The Levin relation: thermal expansion of a copper-dielectric composite

For a macroscopically isotropic composite of two isotropic elastic phases, the effective linear expansion coefficient α* follows from the effective bulk modulus K*:

α* = α₁ + (α₂ − α₁)(1/K* − 1/K₁)/(1/K₂ − 1/K₁).   (1)

Here K₁, K₂ are the bulk moduli and α₁, α₂ the linear expansion coefficients of the phases. This page derives (1) for an arbitrary arrangement of the phases, obtains the mean thermal stress in each phase, and applies the results to a model via paste of copper particles in a polymer.

1. Conventions and premises

Stress σ and strain ε are symmetric tensors, positive in tension. Repeated indices are summed, σ:ε means σᵢⱼεᵢⱼ, and I is the unit tensor. The mean stress is σₘ = (tr σ)/3 and the stress deviator is σ′ = σ − σₘI. Expansion coefficients are linear ones, so the volume coefficient is 3α. The brackets ⟨ ⟩ denote an average over the sample volume V, and ⟨ ⟩₁ and ⟨ ⟩₂ averages over one phase. The volume fractions f₁ and f₂ are both nonzero.

P1. Strains are small, the sample is at rest and there are no body forces. With displacement u, this gives εᵢⱼ = (∂ᵢuⱼ + ∂ⱼuᵢ)/2 and ∂ⱼσᵢⱼ = 0.

P2. The unloaded sample is free of stress at a reference temperature. The change ΔT from that temperature is the same at every point.

P3. Two phases fill the connected sample without voids, so f₁ + f₂ = 1. Each is homogeneous, isotropic and linearly thermoelastic, with positive bulk modulus K, positive shear modulus G and expansion coefficient α, all independent of temperature. With S the compliance tensor, the local law is

ε = S:σ + αΔT I,  where S:σ = σₘI/(3·K) + σ′/(2·G).   (2)

P4. The phases are bonded: displacement and traction are continuous across every interface.

P5. The sample is loaded by the traction Σn on its outer surface, where n is the outward normal and Σ is a constant symmetric tensor. The composite is macroscopically isotropic, meaning that the relation between ⟨ε⟩, Σ and ΔT has no preferred direction.

P6. The bulk moduli differ: K₁ ≠ K₂.

Three properties of S follow from (2). For any symmetric tensors σ and τ,

τ:S:σ = σ:S:τ,   σ:S:σ > 0 for σ ≠ 0,   S:I = I/(3·K).   (3)

The first and third together give tr(S:σ) = σ:S:I = σₘ/K.

2. Averages, uniqueness and the effective constants

Call a stress field admissible for Σ if it has zero divergence in each phase, continuous traction at the interfaces and traction Σn on the outer surface. Call a strain field compatible if it derives from a continuous displacement u. Take any admissible σ and any compatible ε; they need not be related by (2).

Since σ is symmetric and has zero divergence, σ:ε = ∂ⱼ(σᵢⱼuᵢ). Integrate this over each phase and apply the divergence theorem. Every interface appears twice, with opposite normals, and the two contributions cancel because traction and displacement are continuous. What remains is the integral over the outer surface:

∫ σ:ε dV = ∮ σᵢⱼnⱼuᵢ dA = Σᵢⱼ ∮ uᵢnⱼ dA = Σᵢⱼ ∫ ∂ⱼuᵢ dV.

The last step is the divergence theorem applied to the continuous field u. Because Σ is symmetric, ∂ⱼuᵢ can be replaced by εᵢⱼ. Division by V gives the work identity

⟨σ:ε⟩ = Σ:⟨ε⟩.   (4)

Any constant symmetric tensor is a compatible strain. Inserting each such tensor in (4) shows that

⟨σ⟩ = Σ.   (5)

The work identity also shows that a given load has a unique stress field. The difference of two solutions with the same Σ and ΔT is admissible for zero load and obeys ε = S:σ. Equation (4) then gives ⟨σ:S:σ⟩ = 0, and the positivity in (3) forces the difference in stress, and hence in strain, to vanish. A field that satisfies all the equations is therefore the solution, up to a rigid motion, however it was found.

The equations are linear, so ⟨ε⟩ is a linear function of Σ and ΔT. By P5 this function is isotropic, and it has the same form as (2):

⟨ε⟩ = ΣₘI/(3·K*) + Σ′/(2·G*) + α*ΔT I.   (6)

Equation (6) defines K*, G* and α*. They depend on the phases and their arrangement, and are independent of Σ and ΔT. We may thus use any convenient load to find a relation between them.

3. A load that makes the fields uniform

Try a stress that is hydrostatic and the same everywhere, σ = sI. It has zero divergence and continuous traction, so it is admissible for Σ = sI. By (2) and (3), the strain it produces in each phase is [s/(3·K) + αΔT] I. The strains in the two phases take a common value eI if

e = s/(3·K₁) + α₁ΔT = s/(3·K₂) + α₂ΔT.   (7)

By P6 this equation can be solved for s:

s = −3(α₂ − α₁)ΔT/(1/K₂ − 1/K₁).   (8)

At this stress the difference in elastic strain cancels the difference in thermal strain. The strain eI derives from the displacement u = ex, where x is the position vector, and this displacement is continuous across an interface of any shape. Equilibrium, compatibility, the local law, the bonding conditions and the surface load are all satisfied. By uniqueness, this uniform state is the solution for the load Σ = sI at the temperature change ΔT.

The state must also obey the effective law (6). Its average strain is eI and its applied stress has no deviator, so

e = s/(3·K*) + α*ΔT.   (9)

Equating (9) with the first form of e in (7) gives

(α* − α₁)ΔT = −(s/3)(1/K* − 1/K₁).

Now insert s from (8) and divide by ΔT, taken to be nonzero:

α* − α₁ = (α₂ − α₁)(1/K* − 1/K₁)/(1/K₂ − 1/K₁).

This is (1). No step used the shape, size or connectivity of the phases, so the relation holds for every microgeometry that satisfies P1 to P6. The volume fractions, the shear moduli and the geometry affect α* through K*. Two composites of the same two phases with equal K* have equal α*.

4. The load share that fixes both constants

A second derivation identifies the ratio of compliance differences in (1) and covers the case of equal bulk moduli. Consider two loadings of the same sample. Case A is a hydrostatic load Σ = PI with P ≠ 0 and ΔT = 0. Case B is free expansion, with Σ = 0 and ΔT ≠ 0. Superscripts A and B label their fields.

Define the share of the hydrostatic load carried by phase 2 as

w = f₂⟨σₘᴬ⟩₂/P.   (10)

By (5), phase 1 carries the rest: f₁⟨σₘᴬ⟩₁/P = 1 − w. The local volume strain in case A is σₘᴬ/K, and by (6) its average is P/K*. Averaging phase by phase and dividing by P gives

1/K* = (1 − w)/K₁ + w/K₂.   (11)

Next apply (4) to the two mixed pairs of fields. The stress of case B is admissible for zero load, so ⟨σᴮ:εᴬ⟩ = 0. The stress of case A is admissible for PI, and ⟨εᴮ⟩ = α*ΔT I, so ⟨σᴬ:εᴮ⟩ = 3Pα*ΔT. The local law and the symmetry of S give, at every point,

σᴬ:εᴮ = σᴬ:S:σᴮ + 3αΔT σₘᴬ = σᴮ:εᴬ + 3αΔT σₘᴬ.

On averaging, the first term on the right drops out and Pα* = ⟨ασₘᴬ⟩ remains. With (10) this reads

α* = (1 − w)α₁ + wα₂.   (12)

The same weight w thus appears in the compressibility and in the expansion. Under P6, equation (11) gives w = (1/K* − 1/K₁)/(1/K₂ − 1/K₁), and (12) becomes (1) again.

Equation (12) was obtained without P6. If K₁ = K₂, the uniform stress PI produces a uniform strain and therefore solves case A. Then w = f₂, and α* = f₁α₁ + f₂α₂ for any geometry.

5. Departure from the rule of mixtures, and the phase stresses

The rule of mixtures is the volume average ⟨α⟩ = f₁α₁ + f₂α₂. Define likewise ⟨1/K⟩ = f₁/K₁ + f₂/K₂. Equations (11) and (12) give 1/K* − ⟨1/K⟩ = (w − f₂)(1/K₂ − 1/K₁) and α* − ⟨α⟩ = (w − f₂)(α₂ − α₁). Under P6 we can eliminate w − f₂:

α* − ⟨α⟩ = (α₂ − α₁)(1/K* − ⟨1/K⟩)/(1/K₂ − 1/K₁).   (13)

To find the sign, write σᴬ = PI + τ. The field τ is admissible for zero load, so (4) gives ⟨τ:S:σᴬ⟩ = ⟨τ:εᴬ⟩ = 0. It also gives ⟨σᴬ:S:σᴬ⟩ = P²/K*. Substitute PI = σᴬ − τ in the average ⟨(PI):S:(PI)⟩, which equals P²⟨1/K⟩ by (3). The cross terms vanish, leaving

P²⟨1/K⟩ = P²/K* + ⟨τ:S:τ⟩.   (14)

The last term cannot be negative, so 1/K* ≤ ⟨1/K⟩. Suppose the phase with the larger bulk modulus has the smaller expansion coefficient. Then (α₂ − α₁)/(1/K₂ − 1/K₁) is positive, and (13) gives α* ≤ ⟨α⟩.

The mean stresses in free expansion follow too. Write s₁ = ⟨σₘᴮ⟩₁ and s₂ = ⟨σₘᴮ⟩₂. Equation (5) requires f₁s₁ + f₂s₂ = 0. One third of the trace of (2), averaged over the sample, is

α*ΔT = ⟨α⟩ΔT + f₁s₁/(3K₁) + f₂s₂/(3K₂).

Solving these two equations gives

s₂ = 3(α* − ⟨α⟩)ΔT/[f₂(1/K₂ − 1/K₁)],   s₁ = −f₂s₂/f₁.   (15)

For known phases and volume fractions, K* therefore fixes the average hydrostatic thermal stress in each phase.

6. A geometry with a closed-form K*: coated spheres

Take a core of phase 2 with radius a inside a concentric shell of phase 1 with outer radius b, where a³/b³ = f₂. Apply a radial traction P at r = b together with a temperature change ΔT. Try the radial displacement u = e₂r in the core and u = e₁r + Db³/r² in the shell, with constants e₁, e₂ and D.

The radial strain is du/dr and each tangential strain is u/r. By (2), the core is under the uniform hydrostatic stress 3·K₂(e₂ − α₂ΔT). The radial and tangential stresses in the shell are

σᵣ = 3·K₁(e₁ − α₁ΔT) − 4G₁Db³/r³,
σₜ = 3·K₁(e₁ − α₁ΔT) + 2G₁Db³/r³.   (16)

They satisfy the equilibrium equation dσᵣ/dr + 2(σᵣ − σₜ)/r = 0. Continuity of displacement at r = a, continuity of traction at r = a and the load at r = b require, in that order,

e₂ = e₁ + D/f₂,
3·K₂(e₂ − α₂ΔT) = 3·K₁(e₁ − α₁ΔT) − 4G₁D/f₂,
3·K₁(e₁ − α₁ΔT) − 4G₁D = P.   (17)

The third condition gives e₁ = α₁ΔT + (P + 4G₁D)/(3·K₁). Put this and the first condition into the second, divide by 3·K₂ and collect the terms in D. The result is D = f₂m/N, where

m = (α₂ − α₁)ΔT + (P/3)(1/K₂ − 1/K₁),
N = 1 + (4G₁/3)(f₂/K₁ + f₁/K₂).

The mismatch m vanishes when P equals the stress s of (8), and the fields are then uniform, as Section 3 requires. For general P, the relative change of the outer radius is

u(b)/b = e₁ + D = α₁ΔT + P/(3·K₁) + [1 + 4G₁/(3·K₁)] f₂m/N.   (18)

Now fill the sample with such coated spheres, arranged without a preferred direction, all with the same a/b and with sizes decreasing without limit so that they take up the whole volume. Each carries the traction Pn on its surface. After a rigid translation, each has the surface displacement (e₁ + D)x. The spheres therefore fit together with continuous traction and displacement, and the average strain of the assemblage is (e₁ + D)I.

Comparison of (18) with (6) gives 1/K* from the coefficient of P and α* from the coefficient of ΔT. They have the forms (11) and (12), with the same weight

w = f₂[1 + 4G₁/(3·K₁)]/[1 + (4G₁/3)(f₂/K₁ + f₁/K₂)].   (19)

The direct solution for this geometry thus satisfies (1).

7. Numerical illustration: copper particles in a polymer via paste

Let phase 2 be copper, at a given volume fraction f₂ = 0.6. Phase 1 is a model polymer with the assumed parameters K₁ = 4 GPa, G₁ = 1.5 GPa and α₁ = 60 ppm/K. We assume the coated-sphere geometry, and cool the paste from its stress-free state by ΔT = −100 K with all constants held fixed. The results belong to this model paste.

For fcc copper we use the compiled room-temperature elastic constants listed by Blaschke: C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The compiled room-temperature expansion coefficient is α₂ = 16.5 ppm/K (Kaye and Laby Online, NPL).

The derivation extends to bonded cubic grains of any orientation. Cubic symmetry makes the expansion tensor a multiple of I, and an elastic strain eI produces the stress (C₁₁ + 2C₁₂)eI. Hence S:I = I/(3·K₂) in every grain, with

K₂ = (C₁₁ + 2C₁₂)/3 = 136.9 GPa.

The compliance is symmetric, and it is positive because C₁₁ + 2C₁₂, C₁₁ − C₁₂ and C₄₄ are positive. All three properties (3) therefore hold, and these are the properties of S used in Sections 2 to 5. Section 6 carries over because the core is under hydrostatic stress.

Equation (19) gives w = 0.689, so the copper carries a share of a hydrostatic load larger than its volume fraction. Equation (11) then gives K* = 12.1 GPa. The three compressibilities needed in (1) are

1/K₁ = 0.250 GPa⁻¹,   1/K₂ = 0.00730 GPa⁻¹,   1/K* = 0.0827 GPa⁻¹,

and the Levin relation yields

α* = 30.0 ppm/K.

The uniform state of Section 3 is reached here under a hydrostatic tension s = 53.8 MPa. At that load the polymer, the copper and the paste as a whole all have the linear strain e = −0.152 %.

With the load removed, the paste contracts freely by the linear strain α*ΔT = −0.300 %. By (15) the copper is then in compression on average, with s₂ = −7.99 MPa, and the polymer is in tension on average, with s₁ = 12.0 MPa. This tension stretches the more compressible phase and offsets part of the thermal contraction. Accordingly the rule of mixtures, ⟨α⟩ = 33.9 ppm/K, exceeds the expansion coefficient of the model paste by 13 %.

The expansion coefficient α* of the coated-sphere assemblage is plotted against the copper fraction f₂ for G₁ = 1.5 GPa and for one third of and twice that value, with K₁, K₂, α₁ and α₂ held fixed and the model paste marked at f₂ = 0.6. All three curves lie below the rule of mixtures, as (13) and (14) require, and meet it only in the limits of the pure phases. The gap widens with G₁, because a polymer that is stiffer in shear passes a larger share w of a hydrostatic load to the copper.

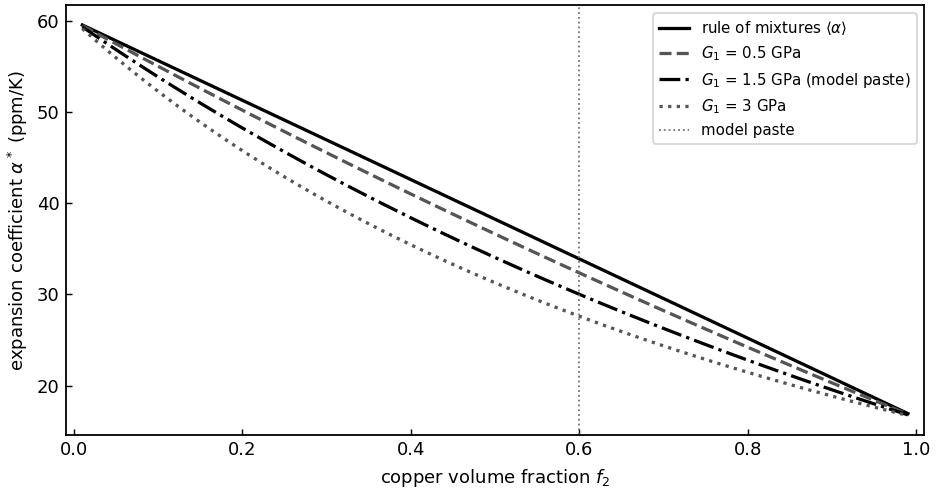

